Kramers escape rate of a Li⁺ ion, derived twice

Cover the text below each line marked PREDICT, answer on paper, then read on.

THE MODEL AND THE RESULT

A Li⁺ ion hops between two sites of a model LiPON gate electrolyte at 298.15 K. One classical coordinate describes the hop. Let x be the displacement from the barrier top multiplied by the square root of the ion mass, so that v = dx/dt and the kinetic energy is v²/2. The well lies at x = −a, the exit at x > 0. Write θ = k_B T.

Near the well: U = ½ω₀²(x + a)²
Near the barrier top: U = E − ½Ω²x²

Here ω₀ and Ω are angular frequencies, and γ > 0 is the friction rate, the rate at which the surroundings damp v. The gate bias is fixed and is contained in U. The model uses these assumed parameters: ω₀ = 3 × 10¹³ s⁻¹, Ω = 2 × 10¹³ s⁻¹, γ = 3 × 10¹³ s⁻¹ and E = 0.5 eV.

The rate k of one-way escape over this barrier is

k = (ω₀/2π) · [√(1 + (γ/Ω)²/4) − (γ/Ω)/2] · exp(−E/θ).

With λ = √(Ω² + γ²/4) − γ/2, the bracket is λ/Ω. This λ is the positive root of

λ² + γλ = Ω², or λ(λ + γ) = Ω². (1)

Both derivations take the leading order for θ ≪ E. The well and barrier integrals may then be evaluated with the quadratic forms of U.

ROUTE 1: A STEADY CURRENT IN PHASE SPACE

Step 1. Write the equation for the density.

The ion obeys the Langevin equation

dv/dt = −U′(x) − γv + ξ(t), ⟨ξ(t)ξ(t′)⟩ = 2γθ δ(t − t′).

Its phase-space density ρ(x, v, t) therefore obeys the Klein–Kramers equation

∂ρ/∂t = −v ∂ρ/∂x + U′ ∂ρ/∂v + γ ∂/∂v (vρ + θ ∂ρ/∂v).

The Boltzmann factor f = exp[−(v²/2 + U)/θ] solves it with zero current. To obtain a current, feed ions into the well and remove them beyond the barrier, so that ρ is stationary. Write ρ = h(x, v) f, with h → 1 on the well side and h → 0 on the exit side.

PREDICT: which equation does h obey near the barrier top?

Since f itself is a solution, the terms containing undifferentiated h cancel. With U′ = −Ω²x there remains

0 = −v ∂h/∂x − Ω²x ∂h/∂v − γv ∂h/∂v + γθ ∂²h/∂v². (2)

Step 2. Reduce two variables to one.

Try h = H(s) with s = v − cx. Equation (2) becomes

γθ H″ = −[(c − γ)v − Ω²x] H′.

PREDICT: which c turns the bracket into a function of s alone?

The bracket must equal (c − γ)(v − cx), which requires c(c − γ) = Ω². The roots are c = γ/2 ± √(Ω² + γ²/4). The lower root makes c − γ negative. Then H′ grows as the exponential of a positive multiple of s², and H cannot approach 1 and 0. The upper root gives c − γ = λ, so c = λ + γ, and

H′(s) = √(λ/(2πγθ)) · exp[−λs²/(2γθ)].

The prefactor makes H rise from 0 at s → −∞ to 1 at s → +∞. Because c > 0, the well side x → −∞ corresponds to s → +∞, as required.

Step 3. Compute the current.

In a stationary state the current is the same at every x between source and sink. Take x = 0, where s = v:

J = exp(−E/θ) ∫ v exp(−v²/2θ) H(v) dv, over all v.

PREDICT: how can the unknown integral of H be avoided?

Integrate by parts, using v exp(−v²/2θ) = −θ d/dv exp(−v²/2θ). The boundary terms vanish, and

J = θ exp(−E/θ) ∫ exp(−v²/2θ) H′(v) dv
  = θ exp(−E/θ) √(λ/(2πγθ)) √(2πθγ/(γ + λ))
  = θ exp(−E/θ) √(λ/(λ + γ)).

By equation (1), λ/(λ + γ) = λ²/Ω². Hence J = θ(λ/Ω) exp(−E/θ).

Step 4. Divide by the population.

In the well h = 1, and the Gaussian integrals over v and x give

n = √(2πθ) · √(2πθ)/ω₀ = 2πθ/ω₀.

The rate is the current per ion in the well:

k = J/n = (ω₀/2π)(λ/Ω) exp(−E/θ).

This is the stated result.

ROUTE 2: NO NOISE TERM, MANY OSCILLATORS

Step 1. Build the friction from mechanics.

Replace the surroundings by N harmonic oscillators with mass-weighted coordinates yⱼ, momenta pⱼ, frequencies ωⱼ and couplings cⱼ. The total energy is

𝓗 = v²/2 + U(x) + ½ Σⱼ [pⱼ² + ωⱼ²(yⱼ − cⱼx/ωⱼ²)²].

The equations of motion are

d²x/dt² = −U′(x) + Σⱼ cⱼ(yⱼ − cⱼx/ωⱼ²),
d²yⱼ/dt² = −ωⱼ²yⱼ + cⱼx.

Solve the second for yⱼ(t) and integrate its driven part by parts:

yⱼ(t) − cⱼx(t)/ωⱼ² = [yⱼ(0) − cⱼx(0)/ωⱼ²] cos ωⱼt + [pⱼ(0)/ωⱼ] sin ωⱼt − (cⱼ/ωⱼ²) ∫₀ᵗ cos ωⱼ(t − t′) v(t′) dt′.

Inserted into the first equation, the last term is a drag −∫₀ᵗ K(t − t′) v(t′) dt′ with

K(t) = Σⱼ (cⱼ²/ωⱼ²) cos ωⱼt.

The terms with initial values act as a random force. For a bath in thermal equilibrium around x(0), its correlation is θK(t − t′). Now choose a dense bath in which

Σⱼ (cⱼ²/ωⱼ²)(…) → (2γ/π) ∫₀^∞ (…) dω. (3)

Then K(t) = 2γδ(t). The drag is −γv, and the random force has the strength used in Route 1. Both routes describe the same ion.

Step 2. Find the unstable motion.

At the barrier top the whole system is quadratic, so it separates into normal modes.

PREDICT: how many of these modes are unstable?

In the coordinates x and zⱼ = yⱼ − cⱼx/ωⱼ² the potential energy is E − ½Ω²x² + ½Σωⱼ²zⱼ². It has one negative square, and by Sylvester's law of inertia the number of negative squares survives a linear change of coordinates. There is one unstable mode q. It obeys d²q/dt² = λ²q, where λ is for now an unknown positive growth rate. The other N modes have real frequencies νⱼ.

Insert x = X exp(λt) and yⱼ = Yⱼ exp(λt). The bath equation gives Yⱼ = cⱼX/(λ² + ωⱼ²), and the ion equation becomes

λ² + λ Σⱼ (cⱼ²/ωⱼ²) · λ/(λ² + ωⱼ²) = Ω².

By rule (3) the sum is (2γ/π) ∫₀^∞ λ/(λ² + ω²) dω = γ. This leaves λ² + γλ = Ω², which is equation (1). The growth rate is the λ defined at the start.

Step 3. Count crossings of the right surface.

Use q = 0 as the dividing surface, with q increasing towards the exit, and let p = dq/dt.

PREDICT: can a trajectory that crosses q = 0 with p > 0 turn back inside the quadratic region?

It cannot. Its motion is q(t) = (p/λ) sinh λt, which has no second zero. It came from the well side and goes to the exit side. The equilibrium flux with p > 0 is therefore the escape flux, with no correction for recrossing.

The flux integral has three factors besides exp(−E/θ):

Unstable mode: ∫₀^∞ p exp(−p²/2θ) dp = θ
Momenta of the N stable modes: (2πθ)^(N/2)
Coordinates of the N stable modes: (2πθ)^(N/2) / Πνⱼ

The well population is an integral over N + 1 momenta and N + 1 coordinates. Passing from yⱼ to zⱼ leaves the volume element unchanged, so the population is (2πθ)^(N+1) / (ω₀ Πωⱼ). Dividing flux by population,

k = (ω₀/2π) · (Πωⱼ/Πνⱼ) · exp(−E/θ).

Step 4. Eliminate all bath frequencies at once.

PREDICT: which property of the barrier's force-constant matrix contains the product of the νⱼ?

Its determinant does. In normal modes it is −λ² Πνⱼ². The change from yⱼ to zⱼ has unit determinant, so the same quantity is −Ω² Πωⱼ². Equating the two and taking positive roots,

Πωⱼ/Πνⱼ = λ/Ω.

This holds for every N and so survives the dense-bath limit. The rate is again

k = (ω₀/2π)(λ/Ω) exp(−E/θ).

LIMITS AND NUMBERS

PREDICT: does friction raise or lower this rate?

From (1), dλ/dγ = −λ/(2λ + γ), which is negative. At fixed ω₀, Ω, E and T, friction lowers the rate.

For γ/Ω → 0, with thermal equilibrium in the well retained as a premise, λ/Ω → 1 and

k → (ω₀/2π) exp(−E/θ),

the transition-state rate. For γ/Ω → ∞, equation (1) gives λ = Ω²/(λ + γ) with λ → 0, so

k → (ω₀Ω/2πγ) exp(−E/θ).

Equation (1) also gives λ < Ω and λ < Ω²/γ, so the full rate lies below both limiting formulas.

At which friction can a limiting formula stand in for the full rate? The figure shows all three rates against γ/Ω, with ω₀ = 3 × 10¹³ s⁻¹, Ω = 2 × 10¹³ s⁻¹, E = 0.5 eV and T = 298.15 K held fixed. The limiting formulas cross at γ = Ω, where the full rate is only 0.618 times their common value; it approaches the transition-state formula well to the left of this crossing and the strong-friction formula well to the right.

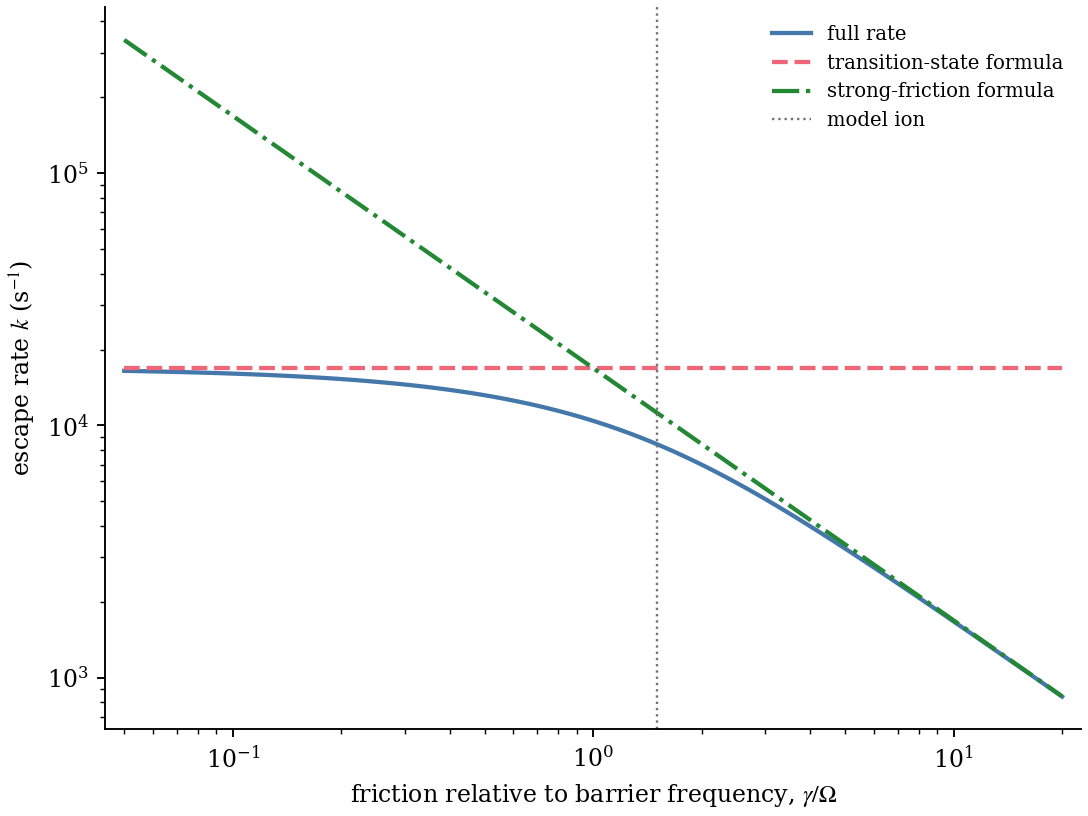

For the model ion:

E/θ = 19.5
γ/Ω = 1.50
λ/Ω = 0.500
Transition-state formula: 1.69 × 10⁴ s⁻¹
Strong-friction formula: 1.12 × 10⁴ s⁻¹
Full rate k: 8440 s⁻¹
Mean dwell time 1/k, with this barrier as the one exit: 1.19 × 10⁻⁴ s

These values belong to the model, since its frequencies, friction and barrier are assumed.

WHAT EACH ROUTE ASSUMES

Both routes assume classical motion along one hop coordinate, θ ≪ E, a parabolic barrier top and a well population in thermal equilibrium. The last premise sets the lower end of the friction range: the surroundings must replace the energetic ions that escape. Both also count an ion that has left the barrier region on the exit side as escaped, so a later return is a separate hop.

Route 1 further assumes:
• The random force is Gaussian and white, and the drag is −γv without memory. The Klein–Kramers equation rests on this.
• A stationary current exists, with its source in the well and its sink beyond the barrier.
• The parabola covers the whole layer in which h passes from 1 to 0.

Route 2 further assumes:
• The surroundings respond linearly and can be represented by harmonic oscillators coupled linearly to x.
• Ion and bath together have a canonical distribution on the well side, up to the dividing surface.
• The parabola extends far enough along q that a trajectory leaving it does not come back before it is thermalised.
• The bath spectrum is the flat one of rule (3). This enters when the sum is replaced by γ; the determinant argument does not need it.